# How does the dry thickness of a spin-coated film scale with concentration and chain length?

## Question

I spin-coat a polyimide precursor dissolved in NMP (N-methyl-2-pyrrolidone). I treat it as an entangled solution in a good solvent, with viscosity $\eta\propto N^3c^{3/(3\nu-1)}$, where $N$ is the chain length, $c$ the concentration and $\nu$ the Flory exponent. If I stop the flow at the moment when evaporation overtakes it, I get a dry thickness

$$h_f\propto c\,\eta^{1/3}\propto N\,c^{1+1/(3\nu-1)},$$

a concentration exponent of about 2.3 for an assumed $\nu$ = 0.588.

But the viscosity rises steeply as the film dries, so why should its initial value be the one that counts? Does the power law survive a proper treatment, and with what prefactor? What replaces it if I dilute the solution, shorten the chains or cut the spin short?

## Answer

The power law survives, and the rising viscosity multiplies your estimate by a constant. It takes an entangled solution far from solidification, a constant evaporation rate, a thick initial layer and a long spin. Each of these conditions has its own small parameter and its own leading correction, all of which follow from one pair of equations.

### 1. Premises and equations

A uniform liquid layer of thickness $h$ and density $\rho$ lies on a disc of radius $R\gg h$ turning at constant angular velocity $\omega$. Polymer and solvent have equal densities and additive volumes, so the polymer volume fraction $\phi$ is proportional to $c$. Initially $h=h_0$ and $\phi=\phi_0$. Solvent evaporates at a rate $E$, a volume per area and time, taken constant unless stated otherwise. Flow ends when the disc stops or when $\phi$ reaches an arrest value $\phi_g<1$. The dry thickness $h_f$ is the polymer volume per area, $S=\phi h$, left at that moment; it refers to the solvent-free precursor before any chemical conversion.

The layer is isothermal, air drag and edge effects are left out, and three groups are taken to be small:

- $\mathrm{Re}=\rho\omega h^2/\eta$, so that viscous stress balances the centrifugal force.
- $\mathrm{Pe}=Eh/D$, with $D$ the mutual diffusivity. The surface balance sets a gradient $E\phi/D$, so small Pe makes $\phi$ uniform through the depth.
- $\mathrm{Wi}=\rho\omega^2Rh/G_e$, the largest wall stress divided by the elastic modulus $G_e$ of the solution, so that the liquid is Newtonian.

At radius $r$ and height $\zeta$ the radial velocity obeys $\eta\,\partial_\zeta^2v=-\rho\omega^2r$. With no slip below and no stress above, $v=\rho\omega^2r(h\zeta-\zeta^2/2)/\eta$, and the flux per unit circumference is $q=\rho\omega^2rh^3/3\eta$. Its divergence $r^{-1}\partial_r(rq)$ does not depend on $r$, so the layer stays uniform. Outflow removes solution, while evaporation removes solvent and leaves the polymer:

$$\frac{dh}{dt}=-\frac{2\rho\omega^2h^3}{3\eta}-E,\qquad \frac{dS}{dt}=-\phi\,\frac{2\rho\omega^2h^3}{3\eta}.\tag{1}$$

Since $S=\phi h$, these combine to

$$\frac{d\phi}{dt}=\frac{\phi E}{h}.\tag{2}$$

### 2. Dimensional analysis

Let $\eta=\eta_0x^m$, with $x=\phi/\phi_0$ and $m\ge0$. Equations (1) then contain two dimensional coefficients: $\rho\omega^2/\eta_0$, an inverse area per time, and $E$, a velocity. They form one length and one time,

$$h_*=\left(\frac{3\eta_0E}{2\rho\omega^2}\right)^{1/3},\qquad t_*=\frac{h_*}{E}.\tag{3}$$

The numerical factor makes outflow and evaporation equal at $h=h_*$ and $\eta=\eta_0$. With $s=S/(\phi_0h_*)$ and $\tau=t/t_*$, the equations become

$$\frac{ds}{d\tau}=-\frac{s^3}{x^{m+2}},\qquad \frac{dx}{d\tau}=\frac{x^2}{s},\tag{4}$$

starting from $x=1$ and $s=H_0\equiv h_0/h_*$. Hence $h_f/(\phi_0h_*)$ is a function of four pure numbers: the load $H_0$, the spin time $\tau$, the ratio $\phi_g/\phi_0$ and the exponent $m$. Your estimate sets this function equal to one. Its scaling is right if the function tends to a finite constant when the first three numbers are large.

### 3. Integration with the rising viscosity

By (2), $\phi$ increases monotonically and can replace time. Dividing the equation for $S$ by (2) and putting $h=S/\phi$ gives $d(S^{-3})/d\phi=2\rho\omega^2/(\phi^4\eta E)$. For a spin that lasts until arrest,

$$\frac1{h_f^3}=\frac1{(\phi_0h_0)^3}+2\rho\omega^2\int_{\phi_0}^{\phi_g}\frac{d\phi}{\phi^4\,\eta(\phi)\,E(\phi)}.\tag{5}$$

This holds for any positive $\eta(\phi)$ and $E(\phi)$. For the power law and constant $E$, write $n=m+3$. The same integration, stopped at any $x$, gives

$$s^{-3}=H_0^{-3}+\frac3n\left(1-x^{-n}\right).\tag{6}$$

For large $H_0$ and $x$, $s$ tends to $s_\infty=(1+m/3)^{1/3}$. The evaporation-limited thickness is therefore

$$h_\infty=\left(1+\frac m3\right)^{1/3}\phi_0h_*.\tag{7}$$

The initial viscosity counts because the integrand of (5) falls as $\phi^{-n-1}$: the integral is dominated by its lower limit. A fraction $1-2^{-n}$ of it has accumulated by the time the concentration has doubled.

### 4. The viscosity and the scaling law

Take neutral, flexible chains of $N$ segments of size $b$ in an athermal solvent, and set the prefactors of the blob scaling relations to one. A correlation blob of $g$ segments has size $\xi=bg^\nu$. Blobs fill space, so $\phi=gb^3/\xi^3$, and the number of blobs per chain is

$$y=\frac Ng=N\phi^{\,p},\qquad p=\frac1{3\nu-1}.$$

A blob relaxes in the Zimm time $\tau_\xi=\eta_s\xi^3/k_BT$, where $\eta_s$ is the solvent viscosity and $T$ the temperature. The viscosity is a modulus times a relaxation time.

- Unentangled chains follow the Rouse model, with modulus $k_BT/(\xi^3y)$ and time $\tau_\xi y^2$. This gives $\eta=\eta_sy$.
- Entangled chains reptate. With a fixed number $N_e$ of blobs per entanglement strand, the modulus is $G_e=k_BT/(\xi^3N_e)=k_BT\phi^{1+p}/(b^3N_e)$ and the time is $\tau_\xi y^3/N_e$. This gives $\eta=\eta_sy^3/N_e^2$.

Overlap sets in at $y=1$, or $\phi^*=N^{-1/p}$, and entanglement at $y=N_e$, or $\phi_e=(N_e/N)^{1/p}$. The entangled law has $m=3p$. In terms of the solvent length $\ell=(3\eta_sE/2\rho\omega^2)^{1/3}$, equation (7) becomes

$$\boxed{h_\infty=(1+p)^{1/3}\,\ell\,\frac{N}{N_e^{2/3}}\,\phi_0^{\,1+p}}\tag{8}$$

For the assumed $\nu$ = 0.588, the viscosity exponent is $m$ = 3.93, the thickness exponent is $1+p$ = 2.31, and the prefactor is $s_\infty$ = 1.32. From here on $m$, $n$, $s_\infty$ and $h_\infty$ have their entangled values.

The concentrated states have a bounded influence on (8). Suppose that the viscosity follows the power law up to $2\phi_0$ and is at least as large as the power law beyond it. Then (5), for a thick load, puts $h_f$ between $h_\infty$ and $h_\infty(1-2^{-n})^{-1/3}$, a range of 0.28 %.

Define the local exponents $\alpha_\phi=\partial\ln h_f/\partial\ln\phi_0$ and $\alpha_N=\partial\ln h_f/\partial\ln N$. Whenever $\eta$ is a function of $y=y_0x^p$, $E$ is constant and $\phi_g/\phi_0$ is large, the equations for $h$ and $x$ contain $N$ and $\phi_0$ through $y_0=N\phi_0^p$ alone. Then $h_f$ is $\phi_0$ times a function of $y_0$, so that

$$\alpha_\phi=1+p\,\alpha_N.\tag{9}$$

This relation holds for any load and any spin time.

### 5. Short chains and low concentration

In this section the load is thick, the spin is long and the upper limit of (5) is sent to infinity.

**Near the entanglement threshold.** Put $z=y/N_e=(\phi/\phi_e)^p$, and assume that the Rouse and reptation viscosities add:

$$\eta=\eta_sN_e\,z\,(1+z^2),\qquad y\gg1.$$

With $a=3/p$, the substitution of $z$ for $\phi$ in (5) gives

$$h_f=\ell N_e^{1/3}\phi_0\,\Psi(z_0),\qquad \Psi^{-3}=a\,z_0^{\,a}\int_{z_0}^\infty\frac{dz}{z^{a+2}(1+z^2)}.\tag{10}$$

For $z_0\gg1$, insert $(1+z^2)^{-1}=z^{-2}-z^{-4}+\dots$ and integrate term by term:

$$\Psi=(1+p)^{1/3}z_0\left[1+\frac{a+3}{3(a+5)}\,z_0^{-2}+O(z_0^{-4})\right].\tag{11}$$

The leading term is (8). The relative correction falls as $N^{-2}\phi_0^{-2p}$.

For $z_0\ll1$, use $(1+z^2)^{-1}=1-z^2+z^4/(1+z^2)$. Here $a$ = 2.29 lies between 1 and 3, so the integral of the last piece converges at both zero and infinity, and

$$\Psi=\left(1+\frac p3\right)^{1/3}z_0^{1/3}\left[1+\frac{a+1}{3(a-1)}\,z_0^2+O(z_0^{a+1})\right].\tag{12}$$

The unentangled law is thus $h_f\propto N^{1/3}\phi_0^{1+p/3}$. The leading terms of (11) and (12) meet at

$$z_\times=\left(\frac{1+p/3}{1+p}\right)^{1/2},$$

which is 0.789, or $\phi_0/\phi_e$ = 0.834. The thickness crosses over below the viscosity threshold $z=1$, because the drying film passes through concentrations above $\phi_0$.

Differentiating (5) with respect to its lower limit gives the exponent throughout this crossover:

$$\alpha_\phi=\frac{2\rho\omega^2h_f^3}{3\,\eta(\phi_0)E\,\phi_0^3}=\frac{\Psi^3}{z_0(1+z_0^2)}.\tag{13}$$

**Below overlap.** For $\phi_0\ll\phi^*$, write $\eta=\eta_s(1+\kappa\phi+\dots)$, where the intrinsic viscosity $\kappa$ is of order $1/\phi^*$. The integral of $\phi^{-4}(1-\kappa\phi)$ is $(1-\tfrac32\kappa\phi_0)/3\phi_0^3$, so

$$h_f=\ell\phi_0\left[1+\tfrac12\kappa\phi_0+\dots\right].\tag{14}$$

Chain length has dropped out of the leading term. That term meets the unentangled law at $y_0=(1+p/3)^{-1}$, or $\phi_0/\phi^*$ = 0.758.

### 6. High concentration

**Approach to arrest.** Keep the entangled power law up to $\phi_g$. For a thick load, (6) gives

$$h_f=h_\infty\left[1-(\phi_0/\phi_g)^n\right]^{-1/3}.\tag{15}$$

Far from arrest the relative correction is $+\tfrac13(\phi_0/\phi_g)^n$. Close to it, with $\delta=1-\phi_0/\phi_g$ small,

$$h_f=h_\infty(n\delta)^{-1/3}\left[1+\tfrac16(n-1)\delta+\dots\right].$$

The two leading forms meet at $\delta=1/n$. The growth as $\delta\to0$ is cut off by the first term of (5), which enforces $h_f\le\phi_0h_0$.

**Evaporation that slows with concentration.** Replace $E$ by $E(1-\phi)$, proportional to the solvent fraction, and keep the pure-solvent rate in $h_\infty$. The integrand of (5) becomes proportional to $\phi^{-n-1}(1+\phi+\dots)$. For $\phi_0\ll\phi_g$ its integral is $\phi_0^{-n}[1/n+\phi_0/(n-1)+\dots]$, so

$$h_f=h_\infty\left[1-\frac{n}{3(n-1)}\,\phi_0+O(\phi_0^2)\right].\tag{16}$$

This correction is linear in $\phi_0$, whereas the one from arrest is of order $\phi_0^n$.

### 7. Thick and thin loads

For a long spin far from arrest, (6) reads $h_f^{-3}=(\phi_0h_0)^{-3}+h_\infty^{-3}$. Its two expansions are

$$h_f\simeq h_\infty\left(1-\frac{n}{9H_0^3}\right)\quad(H_0\gg1),\qquad h_f\simeq\phi_0h_0\left(1-\frac{H_0^3}{n}\right)\quad(H_0\ll1).\tag{17}$$

A thick load is forgotten as $h_0^{-3}$. A thin load dries in place, and chain length enters through a correction proportional to $N^{-3}$. The crossover lies at $H_0=s_\infty$.

### 8. Spin time and spin speed

If the disc stops before arrest, the polymer then present stays, and $h_f=\phi_0h_*s(\tau)$. Take a thick load and put $u=1/x$. Equation (6) and $d\tau=s\,dx/x^2$ give the history in parametric form:

$$s=s_\infty(1-u^n)^{-1/3},\qquad \tau=s_\infty\int_u^1\frac{dw}{(1-w^n)^{1/3}}.\tag{18}$$

**Short spin.** The first of equations (4) is $d(s^{-2})/d\tau=2x^{-m-2}$. At lowest order $x=1$ and $s^{-2}=H_0^{-2}+2\tau$, so a thick load here means $2\tau H_0^2\gg1$. The second equation then gives $x\simeq1+\tfrac13(2\tau)^{3/2}$. Putting this back into the first gives $s^{-2}\simeq2\tau-\tfrac2{15}(m+2)(2\tau)^{5/2}$, or

$$h_f=\phi_0\left(\frac{3\eta_0}{4\rho\omega^2t}\right)^{1/2}\left[1+\frac{m+2}{15}(2\tau)^{3/2}+\dots\right].\tag{19}$$

The evaporation rate is absent from the leading term. The viscosity enters as a square root, so $h_f\propto N^{3/2}\phi_0^{1+3p/2}$.

**Long spin.** As $u\to0$, the time in (18) tends to the finite value $\tau_\infty=s_\infty B(1/n,2/3)/n$, where $B$ is Euler's beta function; this is 1.45. For small $u$, $\tau_\infty-\tau\simeq s_\infty u$, and therefore

$$h_f\simeq h_\infty\left[1+\frac13\left(\frac{\tau_\infty-\tau}{s_\infty}\right)^{n}\right],\tag{20}$$

until arrest intervenes at $u=\phi_0/\phi_g$.

**Crossover.** The leading terms of (19) and (20) meet at

$$t_\times=\frac{t_*}{2s_\infty^2}\propto N\phi_0^{\,p}.\tag{21}$$

At fixed spin time, longer chains or a richer solution therefore move the process toward the short-spin law. Since $h_*\propto N$ and $\tau\propto1/N$, equation (4) gives the exponent at any time:

$$\alpha_N=1-\frac{d\ln s}{d\ln\tau}=1+\tau s^2u^{m+2}.\tag{22}$$

**Speed.** At fixed $E$, (8) gives $h_\infty\propto\omega^{-2/3}$. Suppose instead that evaporation is controlled by diffusion through a laminar gas boundary layer on the disc, with fixed gas properties. That layer has a thickness of order $(\eta_{\rm gas}/\rho_{\rm gas}\omega)^{1/2}$, so $E\propto\omega^{1/2}$. Then $h_*\propto\omega^{-1/2}$ and $t_*\propto\omega^{-1}$, which makes $\tau$ proportional to the number of revolutions. The thickness goes as $\omega^{-1}$ for few revolutions and as $\omega^{-1/2}$ for many.

The limiting laws are collected below, and each satisfies (9). The first four rows take a thick load, and the first three a long spin.

| Regime | Condition | $\alpha_N$ | $\alpha_\phi$ |
|---|---|---|---|
| Dilute | $y_0\ll1$ | 0 | 1 |
| Unentangled | $1\ll y_0\ll N_e$ | 1/3 | 1.44 |
| Entangled | $y_0\gg N_e$ | 1 | 2.31 |
| Entangled, short spin | $y_0\gg N_e$, $t\ll t_\times$ | 3/2 | 2.96 |
| Thin load | $H_0\ll1$ | 0 | 1 |

### 9. Numbers for a model precursor in NMP

The following parameters are assumed, so the results belong to the model and not to a particular precursor:

- Chains: $N$ = 800, $N_e$ = 20, $b$ = 1 nm.
- Solution: $\eta_s$ = 0.002 Pa s, $\rho$ = 1000 kg/m³, $D$ = 100 µm²/s, $\phi_g$ = 0.6.
- Evaporation at the chosen speed: $E$ = 30 nm/s.

The process conditions are $\phi_0$ = 0.15, $h_0$ = 100 µm, $R$ = 50 mm and $T$ = 300 K, at 50 revolutions per second.

**Scales.** Overlap lies at $\phi^*$ = 0.00605 and entanglement at $\phi_e$ = 0.0597, so $z_0$ = 3.34. The entangled law gives $\eta_0$ = 1.49 Pa s and $G_e$ = 2.59 kPa. The lengths are $\ell$ = 0.970 µm and $h_*$ = 8.79 µm, and the time is $t_*$ = 293 s. Equation (8) gives **$h_\infty$ = 1.74 µm**.

The groups of section 1 start at Re = 0.0021, Pe = 0.030 and Wi = 0.19, and all three decrease as the layer thins and concentrates.

**Concentration.** For a thick load and a long spin, (8), (10) and (13) give:

| $\phi_0$ | $z_0$ | $h_\infty$ from (8), µm | $h_f$ from (10), µm | $\alpha_\phi$ |
|---|---|---|---|---|
| 0.03 | 0.406 | 0.0424 | 0.0725 | 1.63 |
| 0.06 | 1.01 | 0.210 | 0.250 | 1.96 |
| 0.15 | 3.34 | 1.74 | 1.78 | 2.26 |
| 0.25 | 6.52 | 5.67 | 5.70 | 2.29 |

The local exponent rises from row to row toward 2.31. The window of (8) is bounded below by the entanglement crossover at $\phi_0$ = 0.0498 and above by the arrest crossover at $\phi_0$ = 0.513. At $\phi_0$ = 0.15, the entanglement crossover in chain length lies at $N$ = 189.

How far can the solution be diluted before the power law fails? The plot compares the thickness (10) with the entangled law (8) and the unentangled leading term of (12), for a thick load and a long spin with $N$ = 800, $N_e$ = 20 and $\ell$ = 0.970 µm. The full curve lies above both laws and bends from a slope near 1.44 to one near 2.31 around their crossing at $\phi_0$ = 0.0498, so (8) is accurate well above that concentration and increasingly underestimates the thickness below it.

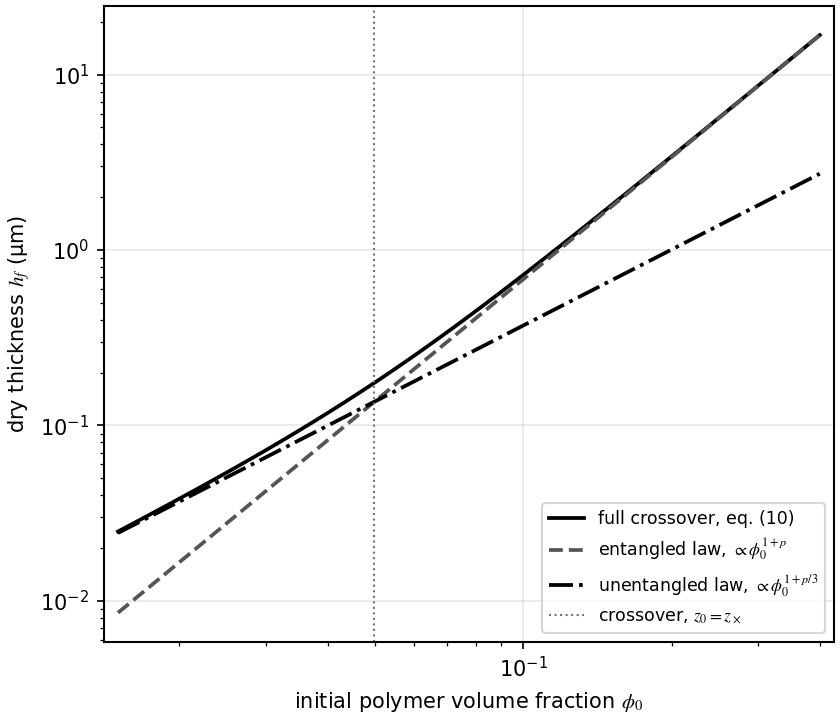

**Corrections.** At that same concentration, the leading relative corrections to $h_\infty$ are:

| Source | Equation | Correction, % |
|---|---|---|
| Rouse part of the viscosity | (11) | 2.2 |
| Arrest | (15) | 0.0023 |
| Evaporation proportional to $1-\phi$ | (16) | −5.8 |
| Finite load, $H_0$ = 11.4 | (17) | −0.052 |

Adding them gives 1.68 µm. Numerical integration of (5) with all four effects included gives 1.67 µm.

**Time.** With the entangled law, constant $E$ and a thick load, the crossover (21) lies at $t_\times$ = 83.9 s, or 4200 revolutions, and arrest comes at 329 s. Equations (18), (22) and (9) give:

| Spin time, s | $\tau$ | $h_f$, µm | $\alpha_N$ | $\alpha_\phi$ |
|---|---|---|---|---|
| 30 | 0.102 | 3.02 | 1.45 | 2.89 |
| 100 | 0.341 | 1.94 | 1.24 | 2.63 |
| 300 | 1.02 | 1.74 | 1.00 | 2.31 |

The 30 s spin lies on the short side of the crossover, where the two terms of (19) give 3.02 µm. It leaves a film 1.73 times as thick as $h_\infty$, a larger departure than any of the four corrections above. After the 300 s spin, the thickness and both exponents are within one percent of those of the law $h_f\propto Nc^{1+1/(3\nu-1)}$.